# Hardy's inequality and the Dirac–Coulomb operator for $Z\alpha<1/2$

Consider one electron of mass $m$ in the electrostatic field of a fixed point nucleus of charge $Ze$, with $Z>0$. In SI units the fine-structure constant is $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$. We write $\nu=Z\alpha$ for the coupling, $\lambda=\hbar/(mc)$ for the reduced Compton wavelength and $r=|\mathbf x|$ for the distance from the nucleus. The Hamiltonian is

$$H_\nu=H_0+V,\qquad H_0=-i\hbar c\,\boldsymbol\alpha\cdot\nabla+\beta mc^2,\qquad V=-\frac{\nu\hbar c}{r}. \tag{1}$$

The Dirac matrices, distinguished from the fine-structure constant by bold type or an index, are built from the Pauli matrices $\sigma_j$:

$$\alpha_j=\begin{pmatrix}0&\sigma_j\\ \sigma_j&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

These four matrices are Hermitian, anticommute with one another, and each has unit square.

The norm $\|\psi\|$ is the $L^2$ norm, summed over the components of $\psi$, and $\|\nabla\psi\|^2=\sum_j\|\partial_j\psi\|^2$. The Sobolev space $H^1$ consists of the functions in $L^2$ whose weak first derivatives lie in $L^2$. Its norm is equivalent to $(\|\nabla\psi\|^2+\|\psi\|^2/\lambda^2)^{1/2}$, and the space $C_c^\infty$ of smooth functions of compact support is dense in it.

We use the **range criterion** for self-adjointness: a densely defined symmetric operator $T$ is self-adjoint if, for some $\mu>0$, both $T+i\mu$ and $T-i\mu$ map its domain onto $L^2$. The problems below establish this property for $H_\nu$ on $H^1$ when $\nu<1/2$, and then apply the result to Er$^{67+}$.

## Problem 1. Hardy's inequality

Let $d\ge3$. Prove that every $\psi\in H^1(\mathbb R^d)$ satisfies

$$\|\nabla\psi\|^2\ \ge\ \frac{(d-2)^2}{4}\,\Big\|\frac{\psi}{r}\Big\|^2 . \tag{2}$$

Start from the squared norm of $\nabla\psi+s\,\mathbf x\,\psi/r^2$, with a real parameter $s$.

**Solution.** It suffices to treat a function with one component, since the inequalities for the separate components can be added. First take $\psi\in C_c^\infty$. The norm $\|\psi/r\|$ is then finite, because the radial integrand behaves at worst as $r^{d-3}$ at the origin. Expanding the square and using $\nabla|\psi|^2=2\,\mathrm{Re}\,(\psi^*\nabla\psi)$ gives

$$\Big\|\nabla\psi+s\frac{\mathbf x}{r^2}\psi\Big\|^2=\|\nabla\psi\|^2+s\int\frac{\mathbf x}{r^2}\cdot\nabla|\psi|^2\,d^dx+s^2\Big\|\frac\psi r\Big\|^2 .$$

Away from the origin,

$$\nabla\cdot\frac{\mathbf x}{r^2}=\frac{1}{r^{d-1}}\frac{d}{dr}\,r^{d-2}=\frac{d-2}{r^2}.$$

Integrate the middle term by parts outside a ball of radius $\delta$. The surface term is bounded by a constant times $\delta^{d-2}$ and vanishes as $\delta\to0$. The middle term therefore equals $-s(d-2)\|\psi/r\|^2$, and

$$0\le\Big\|\nabla\psi+s\frac{\mathbf x}{r^2}\psi\Big\|^2=\|\nabla\psi\|^2-s(d-2-s)\Big\|\frac\psi r\Big\|^2 .$$

The coefficient $s(d-2-s)$ is largest at $s=(d-2)/2$, where it equals $(d-2)^2/4$. This proves (2) on $C_c^\infty$.

For a general $\psi\in H^1$, choose $\psi_n\in C_c^\infty$ converging to $\psi$ in $H^1$, and pass to a subsequence that converges almost everywhere. Fatou's lemma gives $\|\psi/r\|^2\le\liminf\|\psi_n/r\|^2$, while $\|\nabla\psi_n\|\to\|\nabla\psi\|$. Hence (2) holds on all of $H^1$. In three dimensions it reads

$$\Big\|\frac\psi r\Big\|\le2\,\|\nabla\psi\| . \tag{3}$$

## Problem 2. The constant cannot be improved

Put $a=(d-2)/2$ and consider the trial functions

$$\phi_{\eta,\kappa}(r)=r^{\eta-a}e^{-\kappa r},\qquad \eta>0,\quad\kappa>0 .$$

Compute $\|\nabla\phi\|^2$ and $\|\phi\|^2$ relative to $\|\phi/r\|^2$. Show that the constant in (2) is the largest possible, and that for $d=2$ no positive constant can take its place.

**Solution.** Since $2a=d-2$, the radial integrand of $\|\phi/r\|^2$ is

$$r^{d-1}\,\frac{\phi^2}{r^2}=r^{2\eta-1}e^{-2\kappa r},$$

whatever the dimension. Use this function as a weight, and denote normalised averages over it by $\langle\cdot\rangle_w$. From

$$\int_0^\infty r^{2\eta-1+n}e^{-2\kappa r}\,dr=\frac{\Gamma(2\eta+n)}{(2\kappa)^{2\eta+n}}$$

we obtain

$$\langle\kappa r\rangle_w=\eta,\qquad\langle\kappa^2r^2\rangle_w=\eta^2+\frac\eta2 .$$

The radial derivative is $\phi'=(\eta-a-\kappa r)\,\phi/r$. It follows that

$$\frac{\|\nabla\phi\|^2}{\|\phi/r\|^2}=\big\langle(\eta-a-\kappa r)^2\big\rangle_w=(\eta-a)^2-2\eta(\eta-a)+\eta^2+\frac\eta2 .$$

Collecting terms, and noting that $\|\phi\|^2/\|\phi/r\|^2=\langle r^2\rangle_w$, we find

$$\frac{\|\nabla\phi\|^2}{\|\phi/r\|^2}=\frac{(d-2)^2}{4}+\frac\eta2,\qquad \frac{\|\phi\|^2}{\|\phi/r\|^2}=\frac{\eta(1+2\eta)}{2\kappa^2}. \tag{4}$$

All three norms are finite. The pointwise gradient is also the weak gradient, because the surface term from a small sphere of radius $\delta$ is of order $\delta^{d-1}\delta^{\eta-a}=\delta^{d/2+\eta}$ and vanishes with $\delta$. Thus $\phi\in H^1$.

As $\eta\to0$ the first quotient in (4) tends to $(d-2)^2/4$, so any larger constant in (2) is violated by a member of the family. The calculation holds for $d=2$ as well. There the quotient is $\eta/2$, which falls below any positive constant when $\eta$ is small enough.

The first quotient is independent of $\kappa$, whereas the second tends to zero as $\kappa\to\infty$. Concentrating the function at the origin therefore removes $\|\phi\|$ from a comparison with $\|\phi/r\|$ and $\|\nabla\phi\|$.

## Problem 3. The free Dirac operator

From now on $d=3$ and $\psi$ has four components. Show that $H_0$ is self-adjoint on $H^1$, and that for $\psi\in H^1$ and real $\mu$

$$\|H_0\psi\|^2=\hbar^2c^2\|\nabla\psi\|^2+m^2c^4\|\psi\|^2, \tag{5}$$

$$\|(H_0+i\mu)\psi\|^2=\|H_0\psi\|^2+\mu^2\|\psi\|^2 . \tag{6}$$

**Solution.** Under the unitary Fourier transform, $H_0$ becomes multiplication by the Hermitian matrix

$$h(\mathbf k)=\hbar c\,\boldsymbol\alpha\cdot\mathbf k+\beta mc^2 .$$

Hence $H_0$ is symmetric on $H^1$. In the square of $h$ all cross terms cancel by anticommutation, leaving a multiple of the unit matrix:

$$h(\mathbf k)^2=E_k^2,\qquad E_k^2=\hbar^2c^2k^2+m^2c^4 .$$

By Plancherel's theorem, $\|H_0\psi\|^2=\int E_k^2\,|\hat\psi(\mathbf k)|^2\,d^3k$, which is (5). Likewise $(h-i\mu)(h+i\mu)=E_k^2+\mu^2$, which gives (6).

The same product yields the inverse matrix,

$$(h+i\mu)^{-1}=\frac{h-i\mu}{E_k^2+\mu^2},$$

whose norm is $(E_k^2+\mu^2)^{-1/2}$. Both this norm and its product with $|\mathbf k|$ are bounded functions of $\mathbf k$. Multiplication by the inverse matrix therefore takes any element of $L^2$ to an element of $H^1$. Consequently $H_0+i\mu$ maps $H^1$ one-to-one onto $L^2$ for either sign of $\mu$, and the range criterion shows that $H_0$ is self-adjoint on $H^1$.

Equation (5) also shows that $\|H_0\psi\|$ is itself a norm equivalent to that of $H^1$.

## Problem 4. The relative bound of the Coulomb term

An operator $V$ is called $H_0$-bounded if it is defined on the domain of $H_0$ and there are constants $A,B\ge0$ such that

$$\|V\psi\|\le A\,\|H_0\psi\|+B\,\|\psi\| \tag{7}$$

throughout that domain. The infimum of the admissible values of $A$ is the $H_0$-bound of $V$. Show that the Coulomb term has the $H_0$-bound

$$b=2\nu=2Z\alpha .$$

**Solution.** Dropping the mass term in (5) gives $\hbar c\|\nabla\psi\|\le\|H_0\psi\|$. Together with (3) this produces the chain

$$\Big\|\frac\psi r\Big\|\le2\,\|\nabla\psi\|\le\frac{2}{\hbar c}\,\|H_0\psi\| .$$

Multiplying by $\nu\hbar c$, we find that $V\psi\in L^2$ for every $\psi\in H^1$, with

$$\|V\psi\|\le2\nu\hbar c\,\|\nabla\psi\|\le2\nu\,\|H_0\psi\| . \tag{8}$$

Thus (7) holds with $A=2\nu$ and $B=0$, and the bound is at most $2\nu$.

To show that a large $B$ cannot reduce it, take $\psi=\phi_{\eta,\kappa}\,u$ with a constant unit spinor $u$. Inserting (4) with $d=3$ into (5) gives

$$\frac{\|H_0\psi\|^2}{\|\psi/r\|^2}=\hbar^2c^2\left[\frac{1+2\eta}{4}+\frac{\eta(1+2\eta)}{2\kappa^2\lambda^2}\right]=\frac{\hbar^2c^2}{4}\,(1+2\eta)\Big(1+\frac{2\eta}{\kappa^2\lambda^2}\Big).$$

Since $\|V\psi\|=\nu\hbar c\|\psi/r\|$,

$$\frac{\|V\psi\|}{\|H_0\psi\|}=\frac{2\nu}{\sqrt{(1+2\eta)\big(1+2\eta/(\kappa\lambda)^2\big)}} . \tag{9}$$

Divide (7) by $\|H_0\psi\|$ and let $\kappa\to\infty$ at fixed $\eta$. By (4) the ratio $\|\psi\|/\|H_0\psi\|$ tends to zero, so the term with $B$ disappears and $A\ge2\nu/\sqrt{1+2\eta}$ remains. Letting $\eta\to0$ gives $A\ge2\nu$. The $H_0$-bound is therefore $2\nu$, independently of the mass.

## Problem 5. Self-adjointness

The Kato–Rellich theorem states that a symmetric perturbation of a self-adjoint operator, with relative bound less than one, leaves the operator self-adjoint on the unchanged domain. Prove it for the operator (1) by constructing the resolvent, and find the resulting condition on $Z\alpha$. Can a different choice of $\mu$ weaken the condition?

**Solution.** The potential is real and, by (8), maps $H^1$ into $L^2$. Hence $H_\nu$ is symmetric on the dense domain $H^1$. For $\mu>0$ define

$$K_\pm=V\,(H_0\pm i\mu)^{-1}.$$

Given $f\in L^2$, put $\psi=(H_0\pm i\mu)^{-1}f$, which lies in $H^1$ by Problem 3. Equations (8) and (6) give

$$\|K_\pm f\|=\|V\psi\|\le b\,\|H_0\psi\|\le b\,\|(H_0\pm i\mu)\psi\|=b\,\|f\| .$$

Thus $\|K_\pm\|\le b$. On $H^1$ we have the factorisation

$$H_\nu\pm i\mu=(1+K_\pm)(H_0\pm i\mu).$$

If $b<1$, the Neumann series $\sum_n(-K_\pm)^n$ converges in operator norm and inverts $1+K_\pm$. The right-hand factor maps $H^1$ onto $L^2$, and the left-hand factor maps $L^2$ onto itself. So $H_\nu\pm i\mu$ maps $H^1$ onto $L^2$, with

$$(H_\nu\pm i\mu)^{-1}=(H_0\pm i\mu)^{-1}\sum_{n=0}^\infty(-K_\pm)^n .$$

The range criterion now gives the result:

$$\boxed{\,H_0-\frac{Z\alpha\hbar c}{r}\ \text{ is self-adjoint on }H^1\ \text{ for }\ Z\alpha<\frac12 .\,} \tag{10}$$

For the last question, note that $\|K_\pm\|$ is the supremum of $\|V\psi\|/\|(H_0\pm i\mu)\psi\|$ over nonzero $\psi\in H^1$. By (5) and (6), this quotient for the trial spinors is (9) with $m^2c^4$ replaced by $m^2c^4+\mu^2$ in $\lambda^{-2}=m^2c^4/(\hbar c)^2$. The limits $\kappa\to\infty$ and then $\eta\to0$ again give $2\nu$. Hence $\|K_\pm\|=2\nu$ for every $\mu$, and the requirement $\|K_\pm\|<1$ is the same for all of them.

The proof carries over to $d\ge3$ dimensions if the potential is kept as $-\nu\hbar c/r$ and $H_0$ is built from $d+1$ anticommuting Hermitian matrices of unit square. Equations (5) and (6) are unchanged, and (2) replaces $2\nu$ in (8) by $2\nu/(d-2)$. The sufficient condition becomes $\nu<(d-2)/2$.

## Problem 6. Control of the derivatives and a spectral gap

Let $d=3$ and $b=2\nu<1$. Show that

$$(1-b)\,\|H_0\psi\|\le\|H_\nu\psi\|\le(1+b)\,\|H_0\psi\| \tag{11}$$

on $H^1$, and that the restriction of $H_\nu$ to $C_c^\infty$ has a unique self-adjoint extension. Then show that $H_\nu$ has no spectrum in the interval $(-\Delta,\Delta)$, where

$$\Delta=mc^2\sqrt{1-b^2}. \tag{12}$$

**Solution.** The triangle inequality places $\|H_\nu\psi\|$ between $\|H_0\psi\|-\|V\psi\|$ and $\|H_0\psi\|+\|V\psi\|$. Inserting (8) gives (11).

By (5) and (11), the graph norm $(\|H_\nu\psi\|^2+m^2c^4\|\psi\|^2)^{1/2}$ is equivalent to the norm of $H^1$. Since $C_c^\infty$ is dense in $H^1$, the closure of the restriction is $H_\nu$ with domain $H^1$. This closure is self-adjoint, so it is the unique self-adjoint extension. No boundary condition at the nucleus remains to be chosen.

For the gap, keep the mass term that was dropped in Problem 4. Write $P=\hbar c\|\nabla\psi\|$ and $M=mc^2\|\psi\|$. Equation (5) and the first inequality in (8) give

$$\|H_\nu\psi\|\ge\sqrt{P^2+M^2}-bP .$$

The identity

$$P^2+M^2=\big(bP+\sqrt{1-b^2}\,M\big)^2+\big(\sqrt{1-b^2}\,P-bM\big)^2$$

shows that $\sqrt{P^2+M^2}\ge bP+\sqrt{1-b^2}\,M$. Therefore $\|H_\nu\psi\|\ge\Delta\|\psi\|$ on the whole domain. For a self-adjoint operator, the spectral theorem turns this inequality into the absence of spectrum in $(-\Delta,\Delta)$.

## Problem 7. An eigenfunction on which to test the estimates

Let $0<\nu<1$, $\rho=r/\lambda$ and $\hat{\mathbf r}=\mathbf x/r$, and let $\chi$ be a constant two-component unit spinor. Find a solution of $H_\nu\psi=E\psi$ of the form

$$\psi=C\begin{pmatrix}g\,\chi\\ i\,t\,g\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi\end{pmatrix},\qquad g=\rho^{\gamma-1}e^{-\nu\rho},$$

with constants $\gamma>0$ and $t$, and with $C$ fixed by $\|\psi\|=1$. Decide when it lies in $H^1$, and evaluate the norms that occur in (3) and (8).

**Solution.** For a radial function $g$, and with derivatives taken with respect to $\mathbf x/\lambda$,

$$\boldsymbol\sigma\cdot\nabla\,(g\chi)=g'\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi,\qquad \boldsymbol\sigma\cdot\nabla\,\big[g\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\chi\big]=\Big(g'+\frac{2g}{\rho}\Big)\chi .$$

The second relation holds because $g\hat{\mathbf r}$ has divergence $g'+2g/\rho$ and no curl. Using $g'=[(\gamma-1)/\rho-\nu]\,g$, the upper and lower components of the eigenvalue equation become

$$1-\frac\nu\rho+t\Big(\frac{\gamma+1}{\rho}-\nu\Big)=\frac{E}{mc^2},\qquad \frac{1-\gamma}{\rho}+\nu-t\Big(1+\frac\nu\rho\Big)=t\,\frac{E}{mc^2}.$$

The terms in $1/\rho$ require $t(1+\gamma)=\nu$ and $t\nu=1-\gamma$, whence $\nu^2=1-\gamma^2$. The constant terms of both equations then give the same energy:

$$\gamma=\sqrt{1-\nu^2},\qquad t=\frac{\nu}{1+\gamma},\qquad E=\gamma\,mc^2 . \tag{13}$$

Near the origin the gradient of $\psi$ is of order $\rho^{\gamma-2}$, and $\int_0^1\rho^{2\gamma-2}d\rho$ converges for $\gamma>1/2$. The surface term from a small sphere vanishes as in Problem 2, so in this range $\psi\in H^1$. For $\gamma\le1/2$ the norm $\|\psi/r\|$ diverges, and (3) excludes $\psi$ from $H^1$. The condition for membership is thus $\nu<\sqrt3/2$, which covers the range of (10).

Take $\gamma>1/2$. The radial probability density is proportional to $\rho^{2\gamma}e^{-2\nu\rho}$, and the gamma integral of Problem 2 gives the expectation values

$$\langle\rho^{-1}\rangle=\frac\nu\gamma,\qquad Q\equiv\langle\rho^{-2}\rangle=\frac{2\nu^2}{\gamma(2\gamma-1)} .$$

Hence $\|V\psi\|=mc^2\nu\sqrt Q$. The eigenvalue equation says that $H_0\psi=mc^2(\gamma+\nu/\rho)\psi$, so

$$\|H_0\psi\|^2=m^2c^4\,(\gamma^2+2\nu^2+\nu^2Q)=m^2c^4\,\big[1+\nu^2(1+Q)\big].$$

Comparison with (5) yields $\lambda^2\|\nabla\psi\|^2=\nu^2(1+Q)$. The two quotients are

$$\frac{\|\psi/r\|}{\|\nabla\psi\|}=\frac1\nu\sqrt{\frac{Q}{1+Q}},\qquad \frac{\|V\psi\|}{\|H_0\psi\|}=\frac{\nu\sqrt Q}{\sqrt{1+\nu^2(1+Q)}} . \tag{14}$$

## Problem 8. Hydrogen-like erbium

Describe Er$^{67+}$, with $Z$ = 68, by the one-electron, fixed point-nucleus model (1).

(a) Show that erbium is the last element covered by (10).

(b) For this charge and the next, evaluate the quotients (14), and the quotient (9) with $\kappa\lambda=1$ and $\eta$ = 0.001.

(c) For erbium, evaluate the constants in (11) and (12) and compare them with the eigenfunction of Problem 7.

**Solution.** (a) With $1/\alpha$ = 137.036, the condition $Z\alpha<1/2$ becomes $Z<1/(2\alpha)$ = 68.518. The largest integer that satisfies it is 68. For erbium the $H_0$-bound is $b$ = 0.99244, which lies below one by 0.00756. For $Z$ = 69 it is 1.0070, and the hypothesis of the Kato–Rellich theorem fails.

(b) At $\kappa\lambda=1$ the quotient (9) reduces to $2\nu/(1+2\eta)$. Together with (13) and (14) this gives the following values.

| Quantity | $Z$ = 68 | $Z$ = 69 |
|---|---|---|
| Coupling $\nu$ | 0.49622 | 0.50352 |
| $H_0$-bound $2\nu$ | 0.99244 | 1.0070 |
| Trial spinor: $\lVert V\psi\rVert/\lVert H_0\psi\rVert$ | 0.99046 | 1.0050 |
| Eigenfunction: $\gamma$ | 0.8682 | 0.8640 |
| Eigenfunction: $Q$ | 0.7703 | 0.8062 |
| Eigenfunction: $\lVert\psi/r\rVert/\lVert\nabla\psi\rVert$ | 1.329 | 1.327 |
| Eigenfunction: $\lVert V\psi\rVert/\lVert H_0\psi\rVert$ | 0.3634 | 0.3744 |

For both charges the eigenfunction has $\gamma>1/2$ and lies in $H^1$. Its Hardy quotient is below the limit 2 set by (3), and its ratio $\|V\psi\|/\|H_0\psi\|$ is less than half of $2\nu$. The trial spinor, whose singularity is close to $r^{-1/2}$, comes within one percent of $2\nu$. At $Z$ = 69 it is an explicit element of $H^1$ with $\|V\psi\|>\|H_0\psi\|$. Since (10) was derived as a sufficient condition, this leaves the self-adjointness at that charge undecided by the present argument.

The ratio $\|V\psi\|/\|H_0\psi\|$ is plotted against $Z$ for the eigenfunction of Problem 7 and for a trial spinor with $\kappa\lambda=1$ and the larger value $\eta$ = 0.1, together with the bound $2Z\alpha$ that the trial spinors approach as $\eta\to0$. The bound reaches one at $Z$ = 68.518, where the ratio for the eigenfunction is still less than half as large. The latter stays below one and approaches it only as $Z\alpha\to\sqrt3/2$, where the eigenfunction leaves $H^1$.

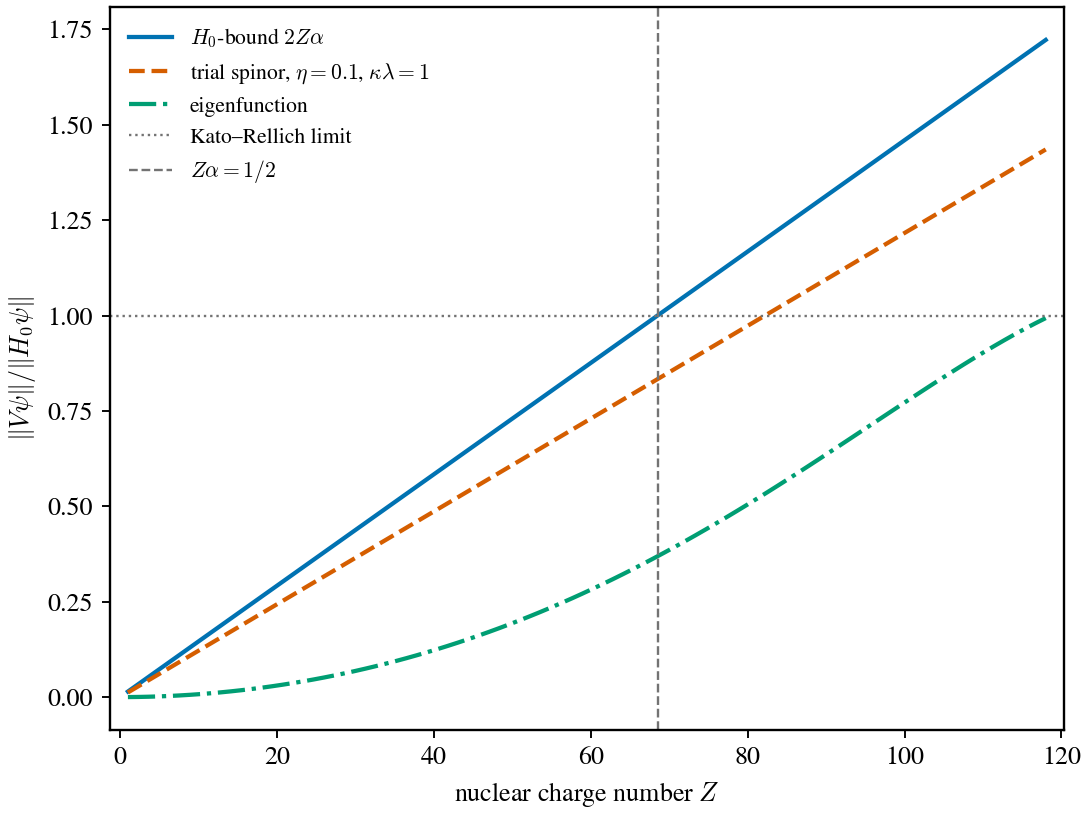

(c) For erbium, (11) becomes

$\|H_0\psi\|\le$ 132 $\|H_\nu\psi\|$ and $\|H_\nu\psi\|\le$ 1.992 $\|H_0\psi\|$.

The eigenfunction has $\|H_0\psi\|/\|H_\nu\psi\|=\sqrt{1+\nu^2(1+Q)}/\gamma$ = 1.38, which satisfies both inequalities.

With $mc^2$ = 511.0 keV, equation (12) gives $\Delta$ = 62.7 keV. The eigenvalue (13) is $E$ = 443.6 keV, rest energy included, corresponding to a binding energy $mc^2-E$ = 67.4 keV. It lies outside $(-\Delta,\Delta)$, as Problem 6 requires.

The point-nucleus Dirac Hamiltonian of Er$^{67+}$ is thus self-adjoint on $H^1$, the domain of the free operator, and has no spectrum within 62.7 keV of zero. By Stone's theorem it generates a unitary evolution $e^{-iH_\nu\tau/\hbar}$ in the time $\tau$ that maps $H^1$ onto itself and conserves $\|H_\nu\psi\|$. Combining this with (5) and (11), any initial state $\psi(0)\in H^1$ of the ion obeys, at every time,

$$\hbar c\,\|\nabla\psi(\tau)\|\le\frac{\|H_\nu\psi(0)\|}{1-2Z\alpha},$$

where the factor $1/(1-2Z\alpha)$ equals 132.